# Reading the scattering length from a tangent

Two atoms sit in a bowl-shaped trap. They attract each other only when they touch, an idealisation of a force with very short range. How can we describe such a force without knowing its details? One number is enough, the **scattering length** $a$, and it is written into the wavefunction.

Let $r$ be the distance between the atoms and $\psi(r)$ the wavefunction of their relative motion. It is easiest to plot $u(r)=r\,\psi(r)$, because close to contact $u$ is nearly a straight line:

$$u(r)\approx u(0)\left(1-\frac{r}{a}\right).$$

This line reaches zero at $r=a$. So draw the tangent at $r=0$, extend it to the horizontal axis, and read off $a$.

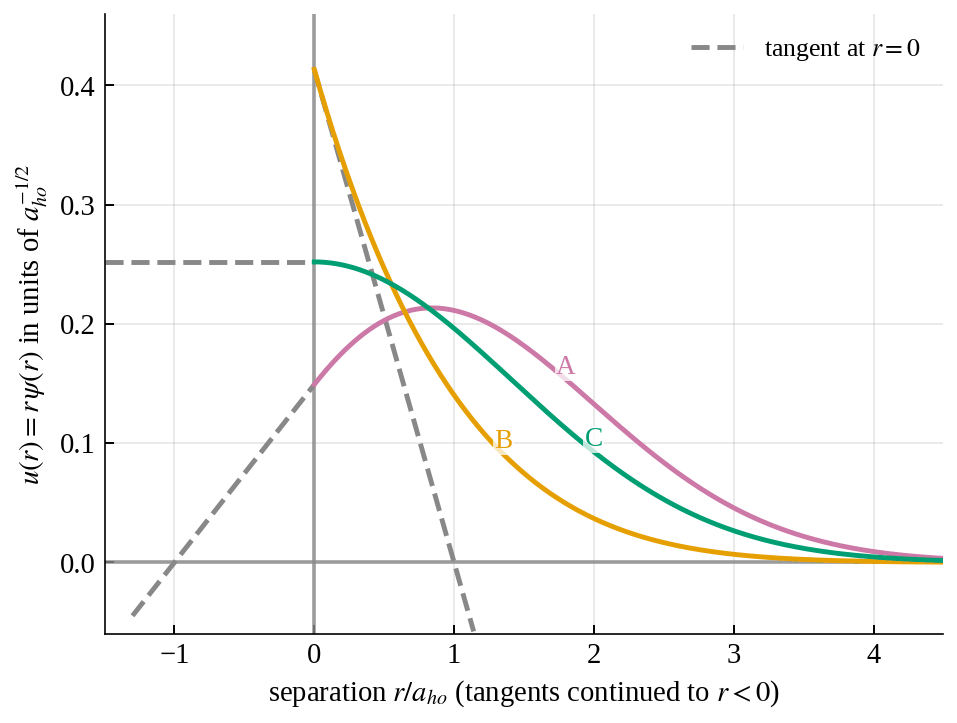

The solid curves are exact lowest-energy solutions for three strengths of the contact force. Distances are in units of the trap length $a_{ho}$, which sets the size of the pair's cloud without interaction.

Start with B. Its tangent leaves the vertical axis at about 0.41 and has dropped to about 0.21 at $r=0.5$. Half the height is gone, and the place where the other half runs out is $a$. Curve B itself is still well above zero there: only the tangent carries the message.

The tangent to A rises, so follow it to the left instead. It meets the axis at a negative $r$, as far from the origin as B's crossing. No two atoms have a negative separation, but a negative scattering length is perfectly meaningful.

The tangent to C is horizontal and never meets the axis, so $a$ is infinite. Yet the curve is smooth and no wider than A. To see why nothing dramatic happens, use the formula to write

$$\frac1a=-\frac{\text{slope at }r=0}{\text{height at }r=0}.$$

From B through C to A, this ratio passes from positive through zero to negative. The tangent merely tilts through the horizontal, while $a$ itself runs off to $+\infty$ and returns from $-\infty$.